# The parallel band of a symmetric top and the share of its Q branch

## Premises and conventions

I work with a gas of prolate symmetric tops under four premises.

1. The molecule has the point group $C_{3v}$, with the threefold axis as the body-fixed $z$ axis, and a nondegenerate, totally symmetric electronic state. In each vibrational state it is a rigid rotor, with moment of inertia $I_A$ about the axis and $I_B>I_A$ about a perpendicular axis through the centre of mass. The Hamiltonian contains no centrifugal, Coriolis or tunnelling terms.
2. The band joins the vibrational ground state to a nondegenerate, totally symmetric vibrational state. The vibrational transition dipole does not depend on the rotational state.
3. The gas is isotropic, free of static fields and in thermal equilibrium at temperature $T$. It absorbs by electric-dipole transitions in first order.
4. The off-axis nuclei are three equivalent nuclei of spin $1/2$. Nuclear spin enters neither the energy nor the dipole operator.

Energies and line positions are wavenumbers. A double prime marks the constants of the lower vibrational state, a single prime marks upper-state quantities, and unprimed $J,K,M$ label the lower rotational state. The projections $K$ on the body axis and $M$ on the laboratory axis both carry a sign and run from $-J$ to $J$. I write $\Delta A=A'-A''$ and $\Delta B=B'-B''$.

## Energy levels

With angular momentum in units of $\hbar$, the rotational Hamiltonian divided by $hc$ is

$$
B\,(J_x^2+J_y^2)+A\,J_z^2,\qquad A=\frac{h}{8\pi^2cI_A},\quad B=\frac{h}{8\pi^2cI_B}.
$$

I replace $J_x^2+J_y^2$ by $\mathbf J^2-J_z^2$. The two operators $\mathbf J^2$ and $J_z$ commute and have eigenvalues $J(J+1)$ and $K$, so the term values are

$$
F(J,K)=BJ(J+1)+(A-B)K^2. \tag{1}
$$

The normalised eigenfunctions are $[(2J+1)/8\pi^2]^{1/2}D^{J*}_{MK}$, where $D^J_{MK}$ is the Wigner rotation matrix of the Euler angles that carry the laboratory frame into the body frame.

## Selection rules

By premise 2, both vibrational functions are unchanged by a rotation through $2\pi/3$ about $z$. The transition dipole between them is therefore a vector unchanged by that rotation, and such a vector lies along $z$. This is what makes the band a parallel band. I call its magnitude $\mu$. Its spherical components in the laboratory frame are $\mu D^{1*}_{p0}$ with $p=0,\pm1$.

The integral of three rotation matrices is a product of two Clebsch–Gordan coefficients:

$$
\langle J'K'M'|D^{1*}_{p0}|JKM\rangle=\sqrt{\frac{2J+1}{2J'+1}}\;\langle JM,1p|J'M'\rangle\,\langle JK,10|J'K'\rangle .
$$

The last coefficient vanishes unless $K'=K$ and $J'$ is $J-1$, $J$ or $J+1$. These three cases are the P, Q and R branches.

In an isotropic, field-free gas the $M$ states are degenerate and equally populated. I therefore define the rotational line strength $S$ as the squared matrix element summed over $M$, $M'$ and $p$. For each of the $2J'+1$ values of $M'$, the squares of the first coefficient sum to one. This cancels the denominator and leaves

$$
S=(2J+1)\,p_{J'},\qquad p_{J'}=\langle JK,10|J'K\rangle^2. \tag{2}
$$

I write $p_P,p_Q,p_R$ for the three values of $p_{J'}$.

## Subband origins and line positions

A line lies at $\nu_0+F'(J',K)-F''(J,K)$, where $\nu_0$ is the vibrational band origin. Since $K$ is conserved, the $K^2$ terms of (1) combine into a shift that does not depend on $J$. The band thus separates into subbands, one for each $|K|$, with origins

$$
\nu_K=\nu_0+\big[(A'-A'')-(B'-B'')\big]K^2. \tag{3}
$$

The remaining part is $B'J'(J'+1)-B''J(J+1)$. I write it as $\Delta B\,J(J+1)+B'[J'(J'+1)-J(J+1)]$. The square bracket equals $-2J$, $0$ and $2(J+1)$ in the three branches, so

$$
\begin{aligned}
\nu_P&=\nu_K+\Delta B\,J(J+1)-2B'J,\\
\nu_Q&=\nu_K+\Delta B\,J(J+1),\\
\nu_R&=\nu_K+\Delta B\,J(J+1)+2B'(J+1).
\end{aligned} \tag{4}
$$

The Q lines are displaced from $\nu_0$ by terms proportional to $\Delta A$ and $\Delta B$. If both differences are zero, all Q lines of all subbands coincide at $\nu_0$.

## The three line-strength factors

Clebsch–Gordan coefficients are pure numbers, so I can evaluate them with any two independent angular momenta $\mathbf j_1$ and $\mathbf j_2$ of quantum numbers $J$ and $1$. I denote their product states by $|m_1,m_2\rangle$. By (2), $p_{J'}$ is the probability of finding total angular momentum $J'$ in the state $|K,0\rangle$.

The operator $W=\mathbf j_1\cdot\mathbf j_2$ has the eigenvalue $\tfrac12[J'(J'+1)-J(J+1)-2]$ for total angular momentum $J'$. This is $-(J+1)$ for P, $-1$ for Q and $J$ for R. Three probabilities are fixed by their sum and two moments, so I need $\langle W\rangle$ and $\langle W^2\rangle$.

I apply $W=j_{1z}j_{2z}+\tfrac12(j_{1+}j_{2-}+j_{1-}j_{2+})$ to $|K,0\rangle$. The first term gives zero, and the ladder terms give

$$
W|K,0\rangle=\sqrt{\frac{J(J+1)-K(K+1)}{2}}\,|K+1,-1\rangle+\sqrt{\frac{J(J+1)-K(K-1)}{2}}\,|K-1,1\rangle .
$$

This vector is orthogonal to $|K,0\rangle$, and its squared norm is $\langle W^2\rangle$. Hence

$$
\langle W\rangle=0,\qquad \langle W^2\rangle=J(J+1)-K^2 .
$$

To isolate one probability, I average a quadratic in $W$ that vanishes at the other two eigenvalues. For $J\ge1$:

- $(W-J)(W+J+1)$ vanishes for R and P. Its mean is $-K^2$, and its value for Q is $-J(J+1)$.
- $(W+1)(W+J+1)$ vanishes for Q and P. Its mean is $(J+1)^2-K^2$, and its value for R is $(J+1)(2J+1)$.
- $(W+1)(W-J)$ vanishes for Q and R. Its mean is $J^2-K^2$, and its value for P is $J(2J+1)$.

Each probability is the mean divided by the surviving value:

$$
p_P=\frac{J^2-K^2}{J(2J+1)},\qquad p_Q=\frac{K^2}{J(J+1)},\qquad p_R=\frac{(J+1)^2-K^2}{(J+1)(2J+1)}. \tag{5}
$$

For $J=0$ the coupling gives $J'=1$, so $p_R=1$ and $p_P=p_Q=0$. Multiplying (5) by $2J+1$ gives the Hönl–London factors

$$
S_P=\frac{J^2-K^2}{J},\qquad S_Q=\frac{K^2(2J+1)}{J(J+1)},\qquad S_R=\frac{(J+1)^2-K^2}{J+1}. \tag{6}
$$

The probabilities sum to one, so $S_P+S_Q+S_R=2J+1$. The subband $K=0$ has no Q branch. In any other subband the Q and R branches start at $J=|K|$, and the P branch starts at $J=|K|+1$.

## Thermal weights and the Q fraction

A rotation through $2\pi/3$ permutes the three equivalent nuclei cyclically. The permutation is even, so the total wavefunction must be unchanged by it. The rotational function acquires a phase $e^{\pm2\pi iK/3}$, which the spin function has to cancel.

On the eight spin states the identity has trace 8. Each of the two cyclic permutations has trace 2, because it fixes the two product states with all spins alike and moves the other six. Projection onto the required phase gives the number of allowed spin states,

$$
g_K=\tfrac13\left[8+4\cos(2\pi K/3)\right].
$$

This is 4 when $K$ is a multiple of 3 and 2 otherwise, with mean $\bar g=8/3$. The rotations of $C_{3v}$ leave each nucleus on the axis in place, so the spins of these nuclei contribute a common factor, which I drop.

I introduce two dimensionless parameters of the lower state,

$$
b=\frac{hcB''}{k_BT},\qquad \beta=\frac{A''}{B''}-1>0 .
$$

By (1), the Boltzmann factor is $e^{-b[J(J+1)+\beta K^2]}$. Under premise 3, the integrated absorption of a line at $\nu$ is a constant common to the band times

$$
\nu\left(1-e^{-hc\nu/k_BT}\right)\mu^2\,g_K\,S\,e^{-b[J(J+1)+\beta K^2]} .
$$

I define the strength of a line as its integrated absorption divided by $\nu(1-e^{-hc\nu/k_BT})$, and all fractions below refer to this strength. By the sum rule that follows (6), the factors $g_K\,S\,e^{-b[J(J+1)+\beta K^2]}$ of all lines of the band sum to the rotational partition function

$$
Z=\sum_{J=0}^{\infty}\sum_{K=-J}^{J}g_K\,(2J+1)\,e^{-b[J(J+1)+\beta K^2]} .
$$

The Q branch holds the fraction

$$
f_Q=\frac1Z\sum_{J=1}^{\infty}\sum_{K=-J}^{J}g_K\,\frac{K^2(2J+1)}{J(J+1)}\,e^{-b[J(J+1)+\beta K^2]}. \tag{7}
$$

This is the thermal average of $p_Q$, and it does not contain the upper-state constants. The fractions $f_P$ and $f_R$ are the corresponding averages of $p_P$ and $p_R$.

## The classical limit

By the classical limit I mean $b\to0$ at fixed $\beta$, so that both $hcB''/k_BT$ and $hcA''/k_BT$ tend to zero. I set $u=\sqrt b\,J$ and $v=\sqrt b\,K$. The states then form a lattice with cell area $b$ in the wedge $|v|\le u$, and

$$
b^{3/2}Z=\sum b\;g_K\,(2u+\sqrt b)\,e^{-u^2-\sqrt b\,u-\beta v^2},\qquad p_Q=\frac{v^2}{u(u+\sqrt b)} .
$$

I split the sum into the three classes of $K$ modulo 3. Within a class $g_K$ is constant and the cell area is $3b$. For $b\le1$ the function being summed is bounded by a constant times $(1+u)e^{-u^2}$, and $p_Q$ lies between 0 and 1. Each class is therefore a convergent Riemann sum that supplies one third of the integral, and $g_K$ is replaced by $\bar g$:

$$
b^{3/2}Z\to\bar g\int_0^\infty du\int_{-u}^{u}dv\;2u\,e^{-u^2-\beta v^2}.
$$

The numerator of (7) tends to the same integral with the extra factor $v^2/u^2$.

Next I substitute $v=ux$ and $dv=u\,dx$. The variable $x=K/J$ is the cosine of the angle between the angular momentum and the molecular axis. The integral over $u$ is Gaussian:

$$
\int_0^\infty 2u^2e^{-u^2(1+\beta x^2)}\,du=\frac{\sqrt\pi}{2}\,(1+\beta x^2)^{-3/2}.
$$

The result is even in $x$, so I fold the range onto $0\le x\le1$ and obtain

$$
b^{3/2}Z\to\bar g\sqrt\pi\,G_0,\qquad f_Q\to f_Q^{\rm cl}=\frac{G_2}{G_0},\qquad G_n=\int_0^1\frac{x^n\,dx}{(1+\beta x^2)^{3/2}} . \tag{8}
$$

The temperature and the spin weight have cancelled from the ratio.

To evaluate the two integrals I put $\sqrt\beta\,x=\sinh t$. Then $1+\beta x^2=\cosh^2t$ and $dx=\beta^{-1/2}\cosh t\,dt$. The upper limit is $t_0=\operatorname{arsinh}\sqrt\beta$, where $\tanh t_0=[\beta/(1+\beta)]^{1/2}$. This gives

$$
G_0=\beta^{-1/2}\int_0^{t_0}\frac{dt}{\cosh^2t}=\frac{\tanh t_0}{\sqrt\beta}=\frac1{\sqrt{1+\beta}},
$$

$$
G_2=\beta^{-3/2}\int_0^{t_0}\tanh^2t\,dt=\frac{t_0-\tanh t_0}{\beta^{3/2}} .
$$

Their ratio is $(t_0\coth t_0-1)/\beta$, that is,

$$
\boxed{\,f_Q^{\rm cl}=\frac1\beta\left\{\left(\frac{1+\beta}{\beta}\right)^{1/2}\operatorname{arsinh}\beta^{1/2}-1\right\}} \tag{9}
$$

Equations (3) to (7) hold under premises 1 to 4. Equation (9) needs the limit $b\to0$ in addition.

## Consequences

**Spherical limit.** For small $\beta$ I use $\sqrt{1+\beta}=1+\beta/2-\beta^2/8+\dots$ and $\beta^{-1/2}\operatorname{arsinh}\sqrt\beta=1-\beta/6+3\beta^2/40-\dots$. Their product is $1+\beta/3-2\beta^2/15+\dots$, so

$$
f_Q^{\rm cl}=\frac13-\frac{2\beta}{15}+O(\beta^2).
$$

At $A''=B''$ the weight in (8) is uniform in $x$, and the fraction is the isotropic mean of $x^2$, namely $1/3$.

**Linear limit.** For large $\beta$, $t_0\coth t_0-\ln(2\sqrt\beta)$ tends to zero, so

$$
f_Q^{\rm cl}\sim\frac{\ln(2\sqrt\beta)-1}{\beta}\to0 .
$$

The discrete sum has the same limit. At fixed $b$, letting $\beta\to\infty$ removes every term with $K\ne0$ from (7), and the terms with $K=0$ vanish.

**Between the limits.** Differentiating the ratio in (8) gives

$$
\frac{df_Q^{\rm cl}}{d\beta}=-\frac32\,\operatorname{Cov}\!\left(x^2,\frac{x^2}{1+\beta x^2}\right),
$$

with the covariance taken in the normalised weight $(1+\beta x^2)^{-3/2}/G_0$. Both arguments increase with $x$, so the covariance is positive by Chebyshev's integral inequality. The fraction thus falls monotonically from $1/3$ to 0.

**The other two branches.** From (5), $p_R-p_P=(1+p_Q)/(2J+1)$. The denominator cancels the degeneracy in the thermal sum. The same passage to integrals, now with $\int_0^\infty u\,e^{-u^2(1+\beta x^2)}du=1/[2(1+\beta x^2)]$, gives to leading order in $b$

$$
f_R-f_P\simeq\sqrt{\frac{b(1+\beta)}{\pi}}\int_0^1\frac{1+x^2}{1+\beta x^2}\,dx . \tag{10}
$$

This vanishes as $\sqrt b$, so in the classical limit P and R each hold $(1-f_Q^{\rm cl})/2$.

## Numerical illustration

I take a model of the process gas CH₃F, defined by premises 1 to 4, with the C–F stretch as its parallel vibration. All its constants are assumed round values, so the results belong to the model. I assume $\nu_0=$ 1050 cm⁻¹, $A''=$ 5.0 cm⁻¹, $B''=$ 0.85 cm⁻¹, $\Delta A=$ −0.008 cm⁻¹ and $\Delta B=$ −0.01 cm⁻¹. At $T=$ 300 K these give $\beta=$ 4.88 and $b=$ 0.00408.

By (4), the level $J=$ 10, $K=$ 3 has its P, Q and R lines at 1032.12, 1048.92 and 1067.40 cm⁻¹. By (5), they carry the shares 0.433, 0.082 and 0.485 of the strength from that level.

I evaluate the thermal sums over $J\le70$ and $|K|\le30$. The table lists selected subbands, with both signs of $K$ counted together.

| $\lvert K\rvert$ | $g_K$ | $\nu_K-\nu_0$ (cm⁻¹) | Share of the band (%) | Q share within the subband (%) |
|---|---|---|---|---|
| 0 | 4 | 0 | 13.1 | 0 |
| 1 | 2 | 0.00200 | 12.8 | 2.08 |
| 2 | 2 | 0.00800 | 11.9 | 5.95 |
| 3 | 4 | 0.0180 | 21.1 | 10.6 |
| 6 | 4 | 0.0720 | 11.1 | 25.2 |
| 9 | 4 | 0.162 | 3.76 | 38.4 |

The Q share rises down the table. The doubled spin weight makes the subband $|K|=3$ stronger than the subband $|K|=2$.

Summed over the subbands, the fractions are $f_P=$ 0.4031, $f_Q=$ 0.1400 and $f_R=$ 0.4570. The difference $f_R-f_P$ is 0.0539, against 0.0539 from (10). The closed form (9) gives $f_Q^{\rm cl}=$ 0.1400, and the relative difference $f_Q/f_Q^{\rm cl}-1$ is −5.5 × 10⁻⁴ %. The Q branch of the model holds 14.0 % of the band strength, less than half of the spherical-top value $1/3$.

The parameter $\beta$ alone fixes the classical fraction (9), which I plot on a logarithmic $\beta$ axis together with its forms for small and large $\beta$, both cut off at zero. The fraction falls monotonically from the spherical-top value $1/3$ towards zero in the linear limit. The point is the discrete sum (7) for the model gas at $\beta=$ 4.88 and $T=$ 300 K; it lies on the classical curve, in the intermediate range where neither limiting form is accurate.

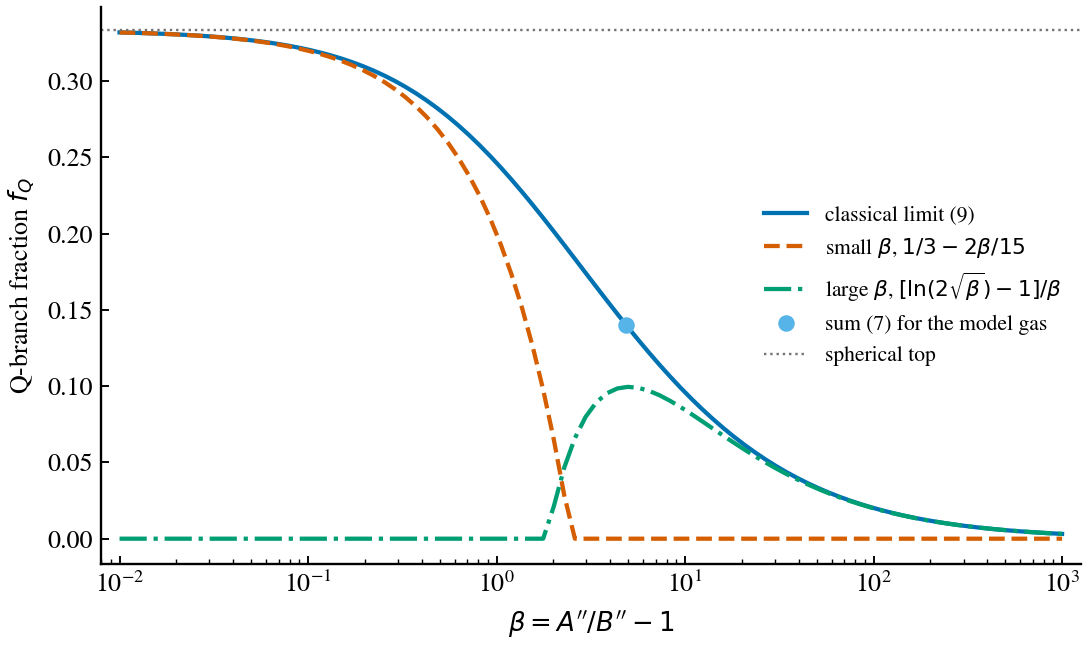

